# How does unitarity limit dissociative recombination of Cl₂⁺ in one electron partial wave?

I am setting up a global model for the off-phase of a pulsed chlorine plasma. One of its loss processes is

$$e^- + \mathrm{Cl}_2^+ \to \mathrm{Cl} + \mathrm{Cl}.$$

I would like a ceiling on the rate coefficient that needs no potential curves. I expect one to follow from conservation of probability, separately for each orbital quantum number $l$ of the incoming electron. Three points hold me up:

1. The electron is attracted by a Coulomb force. Does this focusing raise the ceiling?
2. The molecular ion is not spherical, so $l$ can change during the collision. Can one still speak of a limit for one $l$?
3. Does averaging over spins bring in another factor?

How is the limit derived, and what does it give for a cold afterglow?

---

## Answer

For electrons arriving in partial wave $l$, the Maxwellian rate coefficient obeys

$$\boxed{K_l\le K_l^{\max}=(2l+1)\,\sqrt{2\pi}\,\frac{\hbar^2}{m^{3/2}\,T^{1/2}}}$$

Here $m$ is the reduced mass of electron and ion, and $T$ is the temperature of their relative motion in energy units. Coulomb focusing leaves the ceiling unchanged, $l$ need not be conserved, and the spin average adds no factor. The derivation has three parts: count the probability flux that arrives in partial wave $l$, let at most all of it recombine, and average over speeds.

### Premises and conventions

- Collisions are binary and nonrelativistic. The relative speed is $v=\hbar k/m$, with $1/m=1/m_e+1/M$ and $M$ the ion mass.
- At large separation $r$ the electron and the ion interact through the Coulomb potential $-e^2/(4\pi\varepsilon_0 r)$, plus terms that fall off faster than $1/r^2$. At short range the interaction may be anisotropic and may couple any channels.
- $l$ and its projection $\mu$ label the orbital motion of the *incoming* electron at large $r$.
- Probability is conserved: in a stationary scattering state, the total outgoing flux in all open channels equals the total incoming flux.
- The relative velocities are isotropic and uncorrelated with the internal state of the ion. Their distribution is Maxwellian.
- The partial-wave series for recombination converges well enough to be averaged term by term.

### Step 1: the flux that arrives in partial wave $l$

Let the electron approach along the unit vector $\hat n$, with incident density 1 and hence incident current density $v$. In a pure Coulomb field the scattering state has the standard expansion

$$\psi_C=4\pi\sum_{l\mu} i^l e^{i\sigma_l}\,\frac{F_l(kr)}{kr}\,Y_{l\mu}(\hat r)\,Y^*_{l\mu}(\hat n),$$

where, at large $r$,

$$F_l\to\sin\!\left(kr-\eta\ln 2kr-\frac{l\pi}{2}+\sigma_l\right),\qquad \eta=-\frac{m e^2}{4\pi\varepsilon_0\hbar^2k},$$

and $\sigma_l=\arg\Gamma(l+1+i\eta)$ is the Coulomb phase.

Write the sine as $\sin\theta=(e^{i\theta}-e^{-i\theta})/(2i)$. Its incoming part is $\tfrac{i}{2}e^{-i\theta}$. The incoming part of the wave is therefore

$$\psi_{\rm in}=\frac1r\sum_{l\mu}A_{l\mu}\,e^{-i(kr-\eta\ln 2kr)}\,Y_{l\mu}(\hat r),$$

with

$$A_{l\mu}=\frac{4\pi}{k}\,i^l e^{i\sigma_l}\cdot\frac i2\,e^{i(l\pi/2-\sigma_l)}\,Y^*_{l\mu}(\hat n)=\frac{2\pi i}{k}(-1)^l\,Y^*_{l\mu}(\hat n).$$

The Coulomb phase $\sigma_l$ has cancelled. The short-range interaction changes the outgoing waves, while the incoming ones are fixed by the boundary condition. The same $A_{l\mu}$ thus describe the incoming part of the full scattering state.

The radial current of one term, integrated over the sphere, is

$$-\frac{\hbar}{m}\left(k-\frac{\eta}{r}\right)|A_{l\mu}|^2\;\to\;-v\,|A_{l\mu}|^2\qquad(r\to\infty).$$

The minus sign means inward. By the addition theorem, $\sum_\mu|Y_{l\mu}(\hat n)|^2=(2l+1)/(4\pi)$, so the inward flux in partial wave $l$ is

$$v\sum_\mu|A_{l\mu}|^2=v\,\frac{4\pi^2}{k^2}\,\frac{2l+1}{4\pi}=v\,\frac{(2l+1)\pi}{k^2}.$$

Divided by the incident current density $v$, this is an area $(2l+1)\pi/k^2$. It does not depend on $\eta$. This settles the first point: the attraction can change the probability that an arriving electron recombines, but not the flux arriving in a given $l$.

### Step 2: at most all of that flux recombines

Start with one internal and spin state of the ion and one spin state of the electron. Let $\beta$ label the recombination channels, meaning the states of the two Cl atoms together with the quantum numbers of their relative motion. Normalise each outgoing amplitude $b_\beta$ so that $|b_\beta|^2$ is the outgoing flux. The Schrödinger equation is linear, so

$$b_\beta=\sqrt v\,\sum_{l\mu}S_{\beta,l\mu}\,A_{l\mu}.$$

The same relation, with other rows of $S$, gives the outgoing flux in the channels where the electron leaves again.

Now consider a stationary state whose sole incoming wave is $(l,\mu)$. Equality of incoming and outgoing flux gives

$$\sum_{\text{all open }\gamma}|S_{\gamma,l\mu}|^2=1.$$

The recombination channels are a subset of the open channels, and every term is nonnegative. The recombination probability

$$p_{l\mu}=\sum_\beta|S_{\beta,l\mu}|^2$$

therefore satisfies $0\le p_{l\mu}\le1$. Nothing here requires the outgoing electron to have the same $l$ as the incoming one.

### Step 3: isotropy separates the partial waves

For a fixed direction $\hat n$, different partial waves may interfere. The cross section is the recombination flux divided by $v$:

$$\sigma(\hat n)=\sum_\beta\Big|\sum_{l\mu}S_{\beta,l\mu}A_{l\mu}\Big|^2$$

$$=\frac{4\pi^2}{k^2}\sum_{l\mu}\sum_{l'\mu'}(-1)^{l+l'}\,Y_{l\mu}(\hat n)\,Y^*_{l'\mu'}(\hat n)\sum_\beta S^*_{\beta,l\mu}S_{\beta,l'\mu'}.$$

The approach directions are isotropic, so average over $\hat n$. Orthonormality of the spherical harmonics gives

$$\frac1{4\pi}\int Y_{l\mu}(\hat n)\,Y^*_{l'\mu'}(\hat n)\,d\Omega_n=\frac{\delta_{ll'}\,\delta_{\mu\mu'}}{4\pi}.$$

All interference terms vanish, and

$$\bar\sigma=\frac{\pi}{k^2}\sum_{l\mu}p_{l\mu}=\sum_l\sigma_l,\qquad \sigma_l=\frac{\pi}{k^2}\sum_{\mu=-l}^{l}p_{l\mu}.$$

This gives a limit for one $l$ a definite meaning even for a nonspherical ion. There are $2l+1$ values of $\mu$, each with $p_{l\mu}\le1$, so

$$\sigma_l\le\frac{(2l+1)\pi}{k^2}=\frac{(2l+1)\pi\hbar^2}{m^2v^2}.$$

### Step 4: the spin average

Let the initial spin and internal states $a$ occur with weights $w_a\ge0$, where $\sum_a w_a=1$. Step 2 holds for each of them, so the averaged probability obeys

$$\bar p_{l\mu}=\sum_a w_a\,p^{(a)}_{l\mu}\le\sum_a w_a=1.$$

The bound on $\sigma_l$ carries over unchanged. No factor for the number of spin states appears, because the average is a weighted mean and not a sum. The final states were already summed in $p_{l\mu}$.

Additional knowledge about spin can make the limit stricter. Suppose that

- the ion has spin $S_i$ and the spins are unpolarised,
- total spin is conserved,
- recombination proceeds through total spin $S$ alone.

There are $2(2S_i+1)$ equally weighted initial spin states. The sum of the recombination probabilities over them is a trace, so it may be taken in the basis of total spin. There, $2S+1$ states contribute at most 1 each and the others contribute 0. Hence

$$\bar p_{l\mu}\le\frac{2S+1}{2(2S_i+1)}.$$

For $S_i=1/2$ and a pure singlet route this is $1/4$. Without such knowledge the ceiling remains 1, and I use that value below.

### Step 5: the distribution of relative speeds

Let the electrons have temperature $T_e$ and the ions $T_i$, both in energy units, with no relative drift. One Cartesian component of the electron velocity has variance $T_e/m_e$, and one of the ion velocity has variance $T_i/M$. The difference of two independent Gaussian variables is Gaussian, and its variance is the sum. Define $T$ by

$$\frac Tm=\frac{T_e}{m_e}+\frac{T_i}{M}\quad\Longrightarrow\quad T=\frac{M T_e+m_eT_i}{M+m_e}.$$

The relative speed then has the Maxwellian distribution

$$f(v)=4\pi\left(\frac{m}{2\pi T}\right)^{3/2}v^2\,e^{-mv^2/(2T)},\qquad \int_0^\infty f(v)\,dv=1.$$

This covers an afterglow in which electrons and ions have different temperatures.

### Step 6: the rate coefficient

The rate coefficient is the average of $v\sigma_l$. With the limit on $\sigma_l$,

$$K_l=\int_0^\infty v\,\sigma_l(v)\,f(v)\,dv\le\frac{(2l+1)\pi\hbar^2}{m^2}\left\langle\frac1v\right\rangle.$$

The remaining average is elementary, since $\int_0^\infty v\,e^{-mv^2/(2T)}dv=T/m$:

$$\left\langle\frac1v\right\rangle=4\pi\left(\frac{m}{2\pi T}\right)^{3/2}\frac Tm=\sqrt{\frac{2m}{\pi T}}.$$

The limit on the cross section diverges as $v\to0$, but the factor $v^2$ in $f(v)$ keeps the average finite. Insert it:

$$K_l\le(2l+1)\,\pi\,\frac{\hbar^2}{m^2}\sqrt{\frac{2m}{\pi T}}=(2l+1)\,\sqrt{2\pi}\,\frac{\hbar^2}{m^{3/2}T^{1/2}}.$$

This is the stated result.

### What follows for a global model

**Equality.** Every inequality used becomes an equality if $\bar p_{l\mu}=1$ for all $\mu$ and all speeds. Conservation of probability by itself therefore gives no smaller constant.

**Temperature.** The ceiling varies as $T^{-1/2}$. If the relative temperature falls to a quarter of its initial value, the ceiling doubles. The actual coefficient follows the same power law if $\bar p_{l\mu}$ is independent of energy; otherwise its temperature dependence can differ.

**Several partial waves.** If electrons with $l=0,1,\dots,L$ can recombine, their ceilings add:

$$\sum_{l=0}^{L}K_l\le K_0^{\max}\sum_{l=0}^{L}(2l+1)=(L+1)^2K_0^{\max}.$$

Read backwards, this is a test of an input to the model. A total coefficient $K$ requires contributions from some $l\ge L_{\min}$, where $L_{\min}$ is the smallest nonnegative integer with $(L_{\min}+1)^2K_0^{\max}\ge K$. A coefficient above $K_0^{\max}$ does not violate unitarity; it shows that $l=0$ cannot account for all of it.

Which partial waves must take part if a model uses a given total coefficient $K$ at a given electron temperature? The plot shows the summed ceiling $(L+1)^2K_0^{\max}$ for Cl₂⁺ against $T_e$, with the translational temperature of the ions fixed at 500 K. A value of $K$ above the curve for $L$ requires contributions from some $l>L$, and every curve falls as the electrons get hotter.

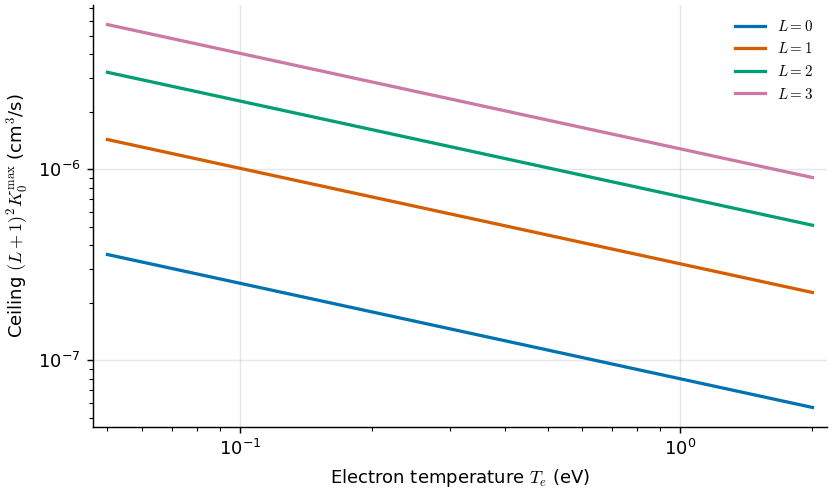

### Numerical illustration: Cl₂⁺ in a cold afterglow

Take an off-phase interval of 0.1 ms with $T_e$ held at 0.1 eV and a Cl₂⁺ translational temperature of 500 K. Let the electron density be at most 10¹⁰ cm⁻³ throughout. The ion mass is 70.9 amu.

The relative temperature from Step 5 is $T=$ 0.100 eV. It lies below $T_e$ by a fraction 4.4 × 10⁻⁶. The reduced mass is $m=$ 9.109 × 10⁻³¹ kg, and the mean inverse speed is $\langle1/v\rangle=$ 6.02 × 10⁻⁶ s/m. For $l=0$ the ceiling is

$K_0^{\max}=$ **2.53 × 10⁻⁷ cm³/s**.

For $l=0$ and $l=1$ together it is four times as large, 1.01 × 10⁻⁶ cm³/s.

To turn the first value into a limit on ion loss, count s-wave recombination as the sole process that changes the Cl₂⁺ density $n_+$. Then $dn_+/dt=-K_0n_en_+$. With $K_0\le K_0^{\max}$ and $n_e\le n_{e,\max}$, integration over the interval $t$ gives

$$\frac{n_+(t)}{n_+(0)}\ge\exp\!\left(-K_0^{\max}\,n_{e,\max}\,t\right).$$

The right-hand side is 0.776. Under these conditions, s-wave dissociative recombination can remove at most **22.4 %** of the Cl₂⁺ ions during the interval, whatever the molecular potential curves are.